\section*{Attachment instability: scaling, limits and crossovers}

\subsection*{1. Model and conventions}

Densities: electrons $n_e$, negative ions $n_n$, positive ions $n_p=n_e+n_n$. Frequencies per particle: ionisation $\nu_i$ and attachment $\nu_a$ per electron, detachment $\nu_d$ per negative ion. An electron beam creates $S$ ion pairs per volume and time, and $\beta$ is the ion--ion recombination coefficient.

Premises:
\begin{itemize}
\item $S$, $\beta$, $\nu_d$, the gas density $N$ and the composition are fixed during the perturbation.
\item $\nu_i$, $\nu_a$ and the electron drift speed $v_d$ follow the local field magnitude $E$ instantly.
\item Ion current, displacement current, diffusion, magnetic field and electron--ion recombination are omitted.
\end{itemize}

Logarithmic slopes, all taken positive:
\begin{equation}
s_a=\frac{d\ln\nu_a}{d\ln(E/N)},\quad
s_i=\frac{d\ln\nu_i}{d\ln(E/N)},\quad
w=\frac{d\ln v_d}{d\ln(E/N)} .
\end{equation}

Since the electron flux is divergence-free, the balances contain no transport term:
\begin{align}
\dot n_e&=S+(\nu_i-\nu_a)n_e+\nu_d n_n,\\
\dot n_n&=\nu_a n_e-\nu_d n_n-\beta n_n n_p .
\end{align}

\subsection*{2. Field response}

Let the wave vector make an angle $\theta$ with the current. The perturbed field is irrotational, so it points along the wave vector; call its amplitude $gE$. To first order $\delta E/E=g\cos\theta$. Zero divergence of the current requires
\begin{equation}
\frac{\delta n_e}{n_e}\cos\theta+g\left[1+(w-1)\cos^2\theta\right]=0 .
\end{equation}
Hence
\begin{equation}
\frac{\delta E}{E}=-\frac1W\frac{\delta n_e}{n_e},\qquad W=w+\tan^2\theta .
\end{equation}
Along the current $W=w$. A local electron deficit raises the field there; if attachment then outpaces the other responses, the deficit deepens.

\subsection*{3. Dimensional analysis}

The seven quantities $n_e,n_n,S,\beta,\nu_a,\nu_i,\nu_d$ involve two dimensions, time and number density. That leaves five groups, and the two steady balances reduce them to three:
\begin{equation}
a=\frac{n_n}{n_e},\qquad
q=\frac{\beta n_n n_p}{\nu_a n_e},\qquad
f=\frac{\nu_i n_e}{S+\nu_i n_e}.
\end{equation}
Here $q$ is the share of negative ions lost by recombination, and $f$ is the share of ion pairs made by the field. The ranges are $a>0$, $0<q\le1$, $0\le f\le1$. The steady balances give
\begin{equation}
\frac{\nu_d}{\nu_a}=\frac{1-q}{a},\quad
\frac{\beta n_e}{\nu_a}=\frac{q}{a(1+a)},\quad
\frac{\nu_i}{\nu_a}=fq .
\end{equation}
Every growth rate therefore has the form
\begin{equation}
\gamma=\nu_a\,\lambda(a,q,f,s_a,s_i,W).
\end{equation}

\textbf{Gas density.} Let $\nu_a,\nu_i,\nu_d\propto N$ at fixed $E/N$ and composition, with $\beta$ independent of $N$. Keep $n_e/N$ and $S/N^2$ fixed. All terms of the balances then scale as $N^2$, so $a,q,f$ stay fixed and $\gamma\propto N$.

\textbf{Electron density.} With $r=\beta n_e/\nu_a$ and $d=\nu_d/\nu_a$, the negative-ion balance is $da+ra(1+a)=1$, so
\begin{equation}
a=\frac{\sqrt{(d+r)^2+4r}-d-r}{2r},\qquad q=1-da .
\end{equation}
Its regimes are
\begin{align}
r\to0:&\quad a=\frac1d-\frac{r(1+d)}{d^3}+O(r^2),\\
d^2\ll r\ll1:&\quad a\simeq r^{-1/2}-\frac12-\frac{d}{2r},\\
r\to\infty:&\quad a=\frac1r-\frac{1+d}{r^2}+O(r^{-3}).
\end{align}
For $d\ll1$ the crossovers lie near $r=d^2$ and $r=1$. Recombination and detachment remove equal numbers of negative ions ($q=1/2$) at
\begin{equation}
n_e^{*}=\frac{2\nu_d^2}{\beta(\nu_a+2\nu_d)} .
\end{equation}
Since $S\ge0$, a steady state also requires $\nu_i\le q\nu_a$.

\subsection*{4. Linear stability}

Write $A=s_a/W$ and $B=s_i/W$. Measure time in $1/\nu_a$ and both density perturbations in $n_e$. The Jacobian is
\begin{equation}
J=\begin{pmatrix}G&(1-q)/a\\[2pt]1-A-\dfrac{q}{1+a}&-L\end{pmatrix},
\end{equation}
\begin{equation}
G=A-1-fq(B-1),\qquad L=\frac1a+\frac{q}{1+a}.
\end{equation}
Its trace and determinant are
\begin{align}
T&=G-L,\\
D&=\frac{q}{a(1+a)}\bigl[(1-A)(1+2a)\nonumber\\
&\qquad+f(B-1)(1+a+qa)+1-q\bigr].
\end{align}
The eigenvalues solve $\lambda^2-T\lambda+D=0$. One grows if $D<0$ or $T>0$; otherwise none does.

\textbf{Trace route.} Restoring dimensions, $T>0$ reads
\begin{equation}
\frac{\nu_a s_a-\nu_i s_i}{W}>\nu_a-\nu_i+\nu_d+\beta(n_e+2n_n).
\end{equation}
Dropping the last term gives the slow-recombination form. The full inequality $T>0$ is sufficient for growth but not necessary, because the determinant gives a second route.

\textbf{Determinant route.} At fixed field the determinant is $D_0$, obtained by setting $A=B=0$ in $D$. For $\theta=0$, the response of the steady state to the field at fixed $S$ gives
\begin{equation}
\frac{D}{D_0}=1+\frac1w\frac{d\ln n_e}{d\ln E}=\frac1w\frac{d\ln j}{d\ln E},
\end{equation}
with $j$ the current density. Except at $f=q=1$, $D_0>0$. The condition $D<0$ is then a negative differential conductivity of the steady discharge.

\textbf{Combined criterion.} Both conditions are linear in $W$ after multiplication by $W$. Except at $f=q=1$, growth occurs if and only if
\begin{equation}
W<\max(W_D,W_T),
\end{equation}
\begin{align}
W_D&=\frac{(1+2a)s_a-f(1+a+qa)s_i}{2+2a-q-f(1+a+qa)},\\
W_T&=\frac{s_a-fq\,s_i}{1+L-fq}.
\end{align}
The first denominator is at least $(1-q)(1+a)$ and the second at least $L$. At the excluded point $D<0$ reduces to $s_a>s_i$, and $T>0$ demands more.

Because $(1+a+qa)/(1+2a)\ge q$, a positive $W_D$ or $W_T$ requires $s_a>fq\,s_i$, that is
\begin{equation}
\nu_a s_a>\nu_i s_i .
\end{equation}
This is necessary for growth. If $s_i>s_a$, it demands $fq<1$: detachment ($q<1$) or external ionisation ($f<1$) must hold $\nu_i$ below $\nu_a$.

\subsection*{5. Which route opens first}

Raise $s_a$ with everything else fixed. The two routes open at $A=1+A_D$ and $A=1+A_T$, where
\begin{align}
A_D&=\frac{f(B-1)(1+a+qa)+1-q}{1+2a},\\
A_T&=fq(B-1)+\frac1a+\frac{q}{1+a}.
\end{align}
For $B>1$ and $q<1$ they coincide at the field share
\begin{equation}
f_c=\frac{(1+a)^2+qa(2+3a)}{a(1-q)(1+a)^2(B-1)} .
\end{equation}
\begin{itemize}
\item $f<f_c$: the determinant route opens first, with a real eigenvalue passing through zero. Growth is monotonic at onset.
\item $f>f_c$: the trace route opens first. At onset $\lambda=\pm i\omega/\nu_a$, with
\end{itemize}
\begin{equation}
\omega=\nu_a\sqrt{\frac{q(1-q)(B-1)(f-f_c)}{a}} .
\end{equation}
If $f_c>1$, no allowed $f$ reaches the oscillatory onset. The limits of the crossover are $f_c(B-1)\to1/[a(1-q)]$ for $a\to0$ and $(1+3q)/[a(1-q)]$ for $a\to\infty$.

\subsection*{6. Regimes of each parameter}

\textbf{Field share $f$.} With the beam alone ($f=0$) growth requires
\begin{equation}
\frac{s_a}{W}>1+\frac{1-q}{1+2a}.
\end{equation}
Field ionisation adds a term linear in $f$. It equals the detachment term at
\begin{equation}
f_1=\frac{1-q}{(B-1)(1+a+qa)}\qquad(B>1).
\end{equation}
Below $f_1$ detachment dominates $A_D$; above it field ionisation does.

\textbf{Electronegativity $a$.} The determinant threshold interpolates between two plateaus:
\begin{equation}
A_D=\frac{f(B-1)(1+q)}{2}+\frac{1-q}{1+2a}\left[1+\frac{f(B-1)}{2}\right].
\end{equation}
The second term is halved at $a=1/2$, which marks the crossover. The trace threshold behaves as
\begin{align}
a\to0:&\quad A_T=\frac1a+q[1+f(B-1)]+O(a),\\
a\to\infty:&\quad A_T=fq(B-1)+\frac{1+q}{a}+O(a^{-2}).
\end{align}
For $a\to\infty$ at fixed $G>0$ the fast eigenvalue is
\begin{equation}
\lambda=G+\frac{(1-q)(1-A)}{aG}+O(a^{-2}).
\end{equation}
Its correction equals $G$ in size at $G^2=(1-q)|1-A|/a$. Below that $G$ the expansion is replaced by the full quadratic.

\textbf{Recombination share $q$.} For $q\to0$ at fixed $a$ and $f$, one eigenvalue tends to $A-1-1/a$. The other is proportional to $q$:
\begin{equation}
\lambda\simeq q\,\frac{(A-1)(1+2a)-f(B-1)(1+a)-1}{(1+a)\,[1-a(A-1)]} .
\end{equation}
Between $A=1+A_D$ and $A=1+A_T$, when $A_D<A_T$, this slow mode grows although $T<0$. At $A=1+1/a$ the leading terms give
\begin{equation}
\lambda^2\simeq\frac qa\left[\frac1a-f(B-1)\right],
\end{equation}
so for $f(B-1)<1/a$ the growth rate there scales as $\sqrt q$. The crossover between the two scalings lies where $T^2$ is comparable with $4|D|$.

For $q\to1$,
\begin{equation}
A_D=f(B-1)+(1-q)\frac{1-af(B-1)}{1+2a}.
\end{equation}
At $q=1$ the trace threshold is higher by $L$, so the determinant route opens first.

\textbf{Response slope $W$.} Put $K=s_a-fq\,s_i>0$. For $W\to0$,
\begin{equation}
\lambda=\frac KW-(1-fq)-\frac{(1-q)s_a}{aK}+O(W).
\end{equation}
The crossover lies where the first term equals the sum of the next two. Large $W$ exceeds both $W_D$ and $W_T$ and gives stability. Since $W=w+\tan^2\theta$, the angle enters as $w+\theta^2$ near the current direction and dominates $w$ beyond $\tan\theta=\sqrt w$. The unstable cone ends at
\begin{equation}
\tan^2\theta_c=\max(W_D,W_T)-w .
\end{equation}

\textbf{Attachment slope $s_a$.} As $s_a\to0$, the necessary condition fails if $fq>0$; if $f=0$, both $W_D$ and $W_T$ tend to zero. Either way growth stops. For $s_a\to\infty$,
\begin{equation}
\lambda=A-1-fq(B-1)-\frac{1-q}{a}+O(A^{-1}).
\end{equation}
The crossover is where $A$ equals the magnitude of the remaining constant terms.

\textbf{Ionisation slope $s_i$.} For $f>0$, $W_D$ and $W_T$ fall linearly with $s_i$, from their largest values at $s_i=0$. Growth is impossible once $s_i\ge s_a/(fq)$.

\subsection*{7. Numbers: beam-sustained CO$_2$--N$_2$ model}

The following inputs are assumed; the results belong to this model discharge.
\begin{itemize}
\item Assumed frequencies: $\nu_a=10^{6}\ \mathrm{s^{-1}}$, $\nu_i=2 \times 10^{4}\ \mathrm{s^{-1}}$, $\nu_d=2 \times 10^{5}\ \mathrm{s^{-1}}$.
\item Assumed density and recombination coefficient: $n_e=10^{11}\ \mathrm{cm^{-3}}$, $\beta=10^{-6}\ \mathrm{cm^3\,s^{-1}}$.
\item Assumed slopes: $s_a=2$, $s_i=10$, $w=0.8$.
\end{itemize}

\textbf{Steady state.} The balances give $a=2$, $q=0.600$ and $f=0.0333$. The required beam source is $S=5.80 \times 10^{16}\ \mathrm{cm^{-3}\,s^{-1}}$. The density crossover is $n_e^{*}=5.71 \times 10^{10}\ \mathrm{cm^{-3}}$; the model lies above it, so recombination removes more negative ions than detachment.

\textbf{Growth along the current.} $T=0.570$ and $D=-0.549$, hence $\lambda=1.08$ and
\begin{equation}
\gamma=1.08 \times 10^{6}\ \mathrm{s^{-1}} .
\end{equation}
The e-folding time is $927\ \mathrm{ns}$.

\textbf{Thresholds.} Vary $f$ at fixed $a$, $q$ and slopes, thereby exchanging beam ionisation for field ionisation. The attachment slopes at which the two routes open are:

\begin{center}
\begin{tabular}{ccc}
$f$ & $s_a$, determinant & $s_a$, trace\\
\hline
$0$ & $0.864$ & $1.36$\\
$0.0333$ & $1.12$ & $1.54$\\
$0.225$ & $2.60$ & $2.60$\\
$1$ & $8.59$ & $6.88$
\end{tabular}
\end{center}

The third row is $f_c$, where the routes coincide. The model has $f<f_c$, so its onset is monotonic. At $f=1$ the onset is oscillatory, with $\omega=1.03 \times 10^{6}\ \mathrm{rad\,s^{-1}}$.

Field share $f$ runs from 0 to 1 in the plot of the two threshold slopes for growth along the current, with $a=2$, $q=0.600$, $s_i=10$ and $w=0.8$ held fixed. Growth occurs above the lower of the two lines: the determinant route sets this limit to the left of $f_c$, the trace route to the right.

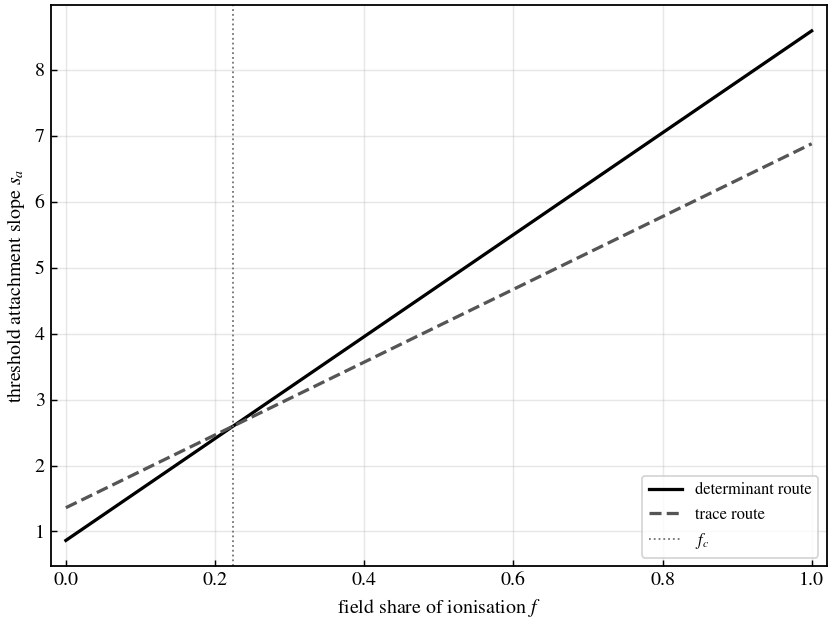

\textbf{Between the thresholds.} Replace the attachment slope by an assumed $s_a=1.3$, keeping the other inputs. Then $T=-0.305$ is negative, yet $D=-0.112$ is negative too. The perturbation grows at $2.15 \times 10^{5}\ \mathrm{s^{-1}}$, a case that the trace inequality alone would miss.

\textbf{Limits on growth at $s_a=2$.} In angle, $W_D=1.63$ exceeds $W_T=1.07$, so the unstable cone ends at $\theta_c=42.4^\circ$. In field share, growth along the current ends at $f=0.147$. A larger share of field ionisation, at the same $a$, $q$ and slopes, stabilises the model.